\section*{Where does a Schottky barrier pass from thermionic to thermionic-field to field emission?}

I am working on a reverse-biased Schottky diode on 4H-SiC with a barrier of 1.6 eV at 500 K. Electrons can leave the metal over the top of the barrier, through it at some intermediate energy, or through it near the Fermi level. I would like two surface fields that separate these three regimes, derived from the energy at which most electrons cross. How do the two fields depend on barrier height, temperature and tunnelling mass, and what are they for my diode?

\subsection*{Answer}

For a triangular barrier of height $\phi$ and a tunnelling mass $m$, the two crossover fields are
\begin{equation}
F_1=\frac{2\sqrt{2m}\,(kT)^{3/2}}{q\hbar},\qquad
F_2=\frac{2\sqrt{2m\phi}\;kT}{q\hbar},\qquad
\frac{F_2}{F_1}=\sqrt{\frac{\phi}{kT}} .
\label{eq:result}
\end{equation}
Below $F_1$ the emission is called thermionic, between $F_1$ and $F_2$ thermionic-field, and above $F_2$ field emission. The derivation follows the competition between two exponentials: going down in energy, the metal offers more electrons, but the barrier gets thicker.

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item Energies are measured from the Fermi level of the metal. The charge $q$ is positive, and $F$ is the magnitude of the field in the semiconductor.
\item The metal fills $x<0$. For $x>0$ the conduction-band edge is $V(x)=\phi-qFx$, with uniform $F$ along the tunnelling path and no image-force rounding.
\item $E$ is the energy of the motion normal to the interface. The transmission $D$ depends on $E$ alone. The electron in the barrier has one parabolic band with mass $m$.
\item For $E<\phi$ the transmission is the WKB exponential, and for $E\ge\phi$ it is 1.
\item The metal is a free-electron metal with mass $m_0$ and temperature $T$. Its band bottom lies below all energies used here. The final states in the semiconductor are empty.
\item $\phi>kT$.
\end{enumerate}

\subsubsection*{Step 1: how many electrons arrive at each energy}

Count the states in the metal with both spins. The transverse motion has a constant density of states per unit area, and the normal velocity cancels against the density of normal states, because $v_x\,dk_x=dE/\hbar$. The current density is therefore
\begin{equation}
J=\frac{q m_0}{2\pi^2\hbar^3}\int dE\,D(E)\int_0^\infty \frac{dE_t}{1+e^{(E+E_t)/kT}} .
\end{equation}
The inner integral is elementary:
\begin{equation}
\int_0^\infty \frac{dE_t}{1+e^{(E+E_t)/kT}}=kT\,\ln\!\left(1+e^{-E/kT}\right).
\label{eq:supply}
\end{equation}
This is the supply function. Since $\ln(1+y)/y$ falls from 1 to $\ln 2$ as $y$ goes from 0 to 1, we have for $E\ge0$
\begin{equation}
\ln 2\;e^{-E/kT}\le \ln\!\left(1+e^{-E/kT}\right)\le e^{-E/kT}.
\end{equation}
Above the Fermi level the supply is thus a Boltzmann factor, up to a factor between $\ln 2$ and 1. For $E<0$,
\begin{equation}
\frac{|E|}{kT}\le\ln\!\left(1+e^{|E|/kT}\right)\le\frac{|E|}{kT}+\ln2 ,
\end{equation}
so there the supply grows linearly with depth instead of exponentially. Keeping the exponential part gives the exponent
\begin{equation}
\ln(\text{supply})\;\to\;-\frac{\max(E,0)}{kT}.
\label{eq:leading}
\end{equation}
This replacement defines the leading-exponent model. Step 6 restores the full supply function and finds what changes.

\subsubsection*{Step 2: how well the barrier transmits}

Let $u=\phi-E$ be the depth of the electron below the barrier top. The forbidden region runs from $x=0$ to the turning point $x_t=u/(qF)$, where the band edge has dropped to $E$. The WKB transmission is
\begin{equation}
D=\exp\!\left[-\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m\,(u-qFx)}\;dx\right].
\end{equation}
Substituting $s=u-qFx$, with $dx=-ds/(qF)$, gives
\begin{equation}
\frac{2\sqrt{2m}}{\hbar\,qF}\int_0^u \sqrt{s}\;ds
=\frac{4\sqrt{2m}}{3q\hbar F}\,u^{3/2}\equiv b\,u^{3/2},
\qquad b=\frac{4\sqrt{2m}}{3q\hbar F}.
\label{eq:wkb}
\end{equation}

\subsubsection*{Step 3: the most probable depth}

For energies between the Fermi level and the top, $0\le u\le\phi$, the exponent of the integrand is
\begin{equation}
\Phi(u)=-\frac{\phi}{kT}+\frac{u}{kT}-b\,u^{3/2}.
\label{eq:phi}
\end{equation}
Its derivative is
\begin{equation}
\Phi'(u)=\frac1{kT}-\frac32\,b\sqrt u
=\frac1{kT}-\frac{2\sqrt{2mu}}{q\hbar F}.
\end{equation}
This derivative is positive at $u=0$ and decreases steadily with $u$, so it has a single zero, and that zero is a maximum. Setting $\Phi'=0$ gives $\sqrt{u}=q\hbar F/(2\sqrt{2m}\,kT)$, hence
\begin{equation}
u_m=\frac{(q\hbar F)^2}{8m\,(kT)^2}.
\label{eq:um}
\end{equation}

The other energies must be checked too. Above the top, $D=1$ and the exponent $-E/kT$ falls with rising $E$. Below the Fermi level, the supply exponent is zero and $-b\,u^{3/2}$ falls with growing depth. Neither range holds an interior maximum. The peak over all energies therefore sits at
\begin{equation}
u_*=\min(u_m,\phi).
\label{eq:ustar}
\end{equation}
As the field rises, the peak moves down from the barrier top in proportion to $F^2$, until it reaches the Fermi level and stays there.

\subsubsection*{Step 4: the two crossover fields}

\textbf{Leaving the top.} For every $F>0$ the peak lies below the top, so the lower border needs a convention. Electrons that pass over the top have a Boltzmann distribution of excess energy $\varepsilon$, with mean
\begin{equation}
\frac{\int_0^\infty \varepsilon\,e^{-\varepsilon/kT}d\varepsilon}{\int_0^\infty e^{-\varepsilon/kT}d\varepsilon}=kT .
\end{equation}
I call the emission thermionic as long as the tunnelling peak lies less far below the top than this mean lies above it. The border is $u_m=kT$. From \eqref{eq:um},
\begin{equation}
(q\hbar F_1)^2=8m\,(kT)^3
\quad\Longrightarrow\quad
F_1=\frac{2\sqrt{2m}\,(kT)^{3/2}}{q\hbar}.
\end{equation}

\textbf{Reaching the Fermi level.} The upper border is the change of branch in \eqref{eq:ustar}, $u_m=\phi$:
\begin{equation}
(q\hbar F_2)^2=8m\phi\,(kT)^2
\quad\Longrightarrow\quad
F_2=\frac{2\sqrt{2m\phi}\;kT}{q\hbar}.
\end{equation}
Dividing the two results cancels $m$, $q$ and $\hbar$ and leaves $F_2/F_1=\sqrt{\phi/kT}$. Since $\phi>kT$, the fields are in the order $F_1<F_2$. This completes \eqref{eq:result}.

\subsubsection*{Step 5: what the exponent does at the borders}

At the stationary point, $\tfrac32 b\sqrt{u_m}=1/kT$, so the tunnelling exponent is $b\,u_m^{3/2}=\tfrac23 u_m/kT$. Inserting this in \eqref{eq:phi} gives, for $F\le F_2$,
\begin{equation}
\Phi_*=-\frac{\phi}{kT}+\frac{u_m}{3kT}
=-\frac{\phi}{kT}+\frac{(q\hbar F)^2}{24m\,(kT)^3}.
\label{eq:tfe}
\end{equation}
For $F\ge F_2$ the peak is at $u=\phi$, and
\begin{equation}
\Phi_*=-\frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar F}.
\label{eq:fn}
\end{equation}
The first form is linear in $F^2$, and the second is linear in $1/F$ and free of temperature.

At $F_1$ the field has raised the peak exponent by $1/3$ above its value at the barrier top, and the tunnelling exponent is $2/3$. At $F_2$ both \eqref{eq:tfe} and \eqref{eq:fn} give $-2\phi/(3kT)$. Their first derivatives agree as well:
\begin{equation}
\left.\frac{d\Phi_*}{dF}\right|_{F_2}=\frac{2\phi}{3kT\,F_2}.
\end{equation}
The second derivative jumps from $2\phi/(3kTF_2^2)$ to $-4\phi/(3kTF_2^2)$. In the leading-exponent model, $F_2$ is thus the point where the curve of $\Phi_*$ against $F$ changes from bending upward to bending downward.

The curvature in energy gives the width of the peak between the borders. From \eqref{eq:phi},
\begin{equation}
\Phi''(u_m)=-\frac{3b}{4\sqrt{u_m}}=-\frac1{2kT\,u_m},
\qquad
\sigma=\sqrt{2kT\,u_m},
\end{equation}
where $\sigma$ is the standard deviation of the Gaussian with this curvature. At $F_1$ this gives $\sigma=\sqrt2\,kT$, which exceeds the depth $u_m=kT$. The barrier top then lies within one standard deviation of the peak.

\subsubsection*{Step 6: the smeared Fermi edge}

Now restore the full supply function. With $w=E/kT$ and $z=\ln(1+e^{-w})$, its logarithmic slope is
\begin{equation}
-\frac{d\ln z}{dw}=\frac{1-e^{-z}}{z}=\int_0^1 e^{-zs}\,ds .
\end{equation}
The integral increases as $z$ decreases, hence it increases with $E$. The logarithmic slope of $D$, which is $2\sqrt{2mu}/(q\hbar F)$, decreases with $E$. The two slopes balance at one energy, so the peak is again unique.

At the Fermi level $z=\ln2$, and the supply slope is $1/(2\ln2)$ per $kT$ instead of 1. The field $F_2'$ at which the peak of the full integrand lies at the Fermi level follows from
\begin{equation}
\frac{2\sqrt{2m\phi}}{q\hbar F_2'}=\frac{1}{2\ln2\;kT}
\quad\Longrightarrow\quad
F_2'=2\ln2\;F_2 .
\label{eq:f2prime}
\end{equation}
The smearing changes the numerical factor and leaves the dependence on $m$, $\phi$ and $T$ as it was. $F_2$ is therefore the field at which the Boltzmann peak reaches the Fermi level, and $F_2'$ is its counterpart for the full integrand.

\subsubsection*{Your diode}

Take $\phi=$ 1.6 eV and $T=$ 500 K, so $kT=$ 43.1 meV. For the tunnelling mass I assume $m=$ 0.4 $m_e$, where $m_e$ is the free-electron mass. The fields below are results of this model contact.

The one-band premise can be checked against the gap. Along the path, an electron at or above the Fermi level is at most $\phi$ below the local conduction-band edge. The compiled gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated). If the model uses this gap at 500 K, then $\phi$ is smaller than the gap, and the path stays above the local valence-band edge.

Inserting the values in \eqref{eq:result} gives
\begin{itemize}
\item $F_1=$ 0.580 MV/cm,
\item $F_2=$ 3.53 MV/cm,
\item $F_2/F_1=$ 6.09.
\end{itemize}
The table adds the geometric mean $\sqrt{F_1F_2}$ as a point inside the thermionic-field range. There \eqref{eq:um} gives $u_m=\sqrt{\phi\,kT}$.

\begin{center}
\begin{tabular}{lcccc}
Field & $u_*$ (eV) & $x_t$ (nm) & $b\,u_*^{3/2}$ & $-\Phi_*$ \\ \hline
$F_1=$ 0.580 MV/cm & 0.0431 & 0.743 & 0.667 & 36.8 \\
$\sqrt{F_1F_2}=$ 1.43 MV/cm & 0.263 & 1.84 & 4.06 & 35.1 \\
$F_2=$ 3.53 MV/cm & 1.6 & 4.53 & 24.8 & 24.8
\end{tabular}
\end{center}

The turning distance of the peak grows with the field across this range. This follows from $x_t=u_m/(qF)$, which is proportional to $F$ because $u_m\propto F^2$. Above $F_2$ the depth is fixed at $\phi$, and $x_t=\phi/(qF)$ shrinks again.

Between $F_1$ and $F_2$ the exponential factor at the peak, $e^{\Phi_*}$, rises by a factor of 1.7 × 10⁵. With the smeared Fermi edge, \eqref{eq:f2prime} puts the peak of the full integrand at the Fermi level at $F_2'=$ 4.90 MV/cm.

For another temperature or mass, both fields scale as $\sqrt m$, with $F_1\propto T^{3/2}$ and $F_2\propto T$. The barrier height enters $F_2$ as $\sqrt\phi$ and does not enter $F_1$. In this model, your diode at 500 K is therefore a thermionic-field emitter for surface fields between 0.580 and 3.53 MV/cm.

Both borders move to higher fields as the temperature rises, and the thermionic-field range between them widens. The curves show $F_1$ and $F_2$ against temperature for $\phi=$ 1.6 eV and $m=$ 0.4 $m_e$, and the vertical line marks your diode at 500 K.

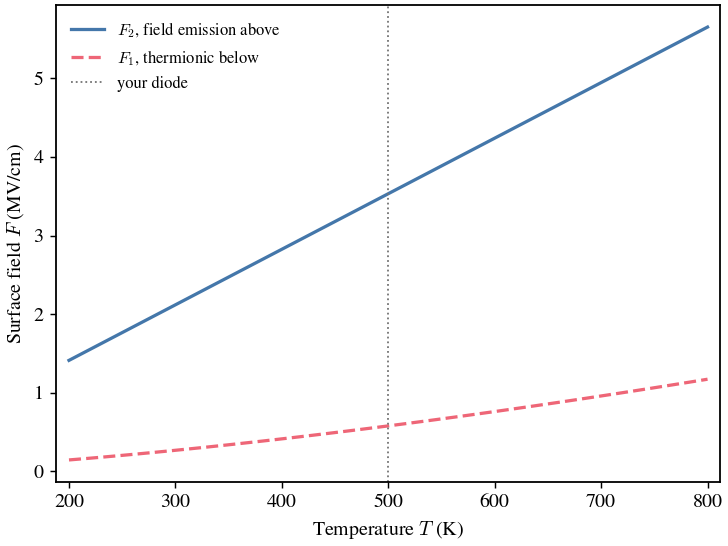

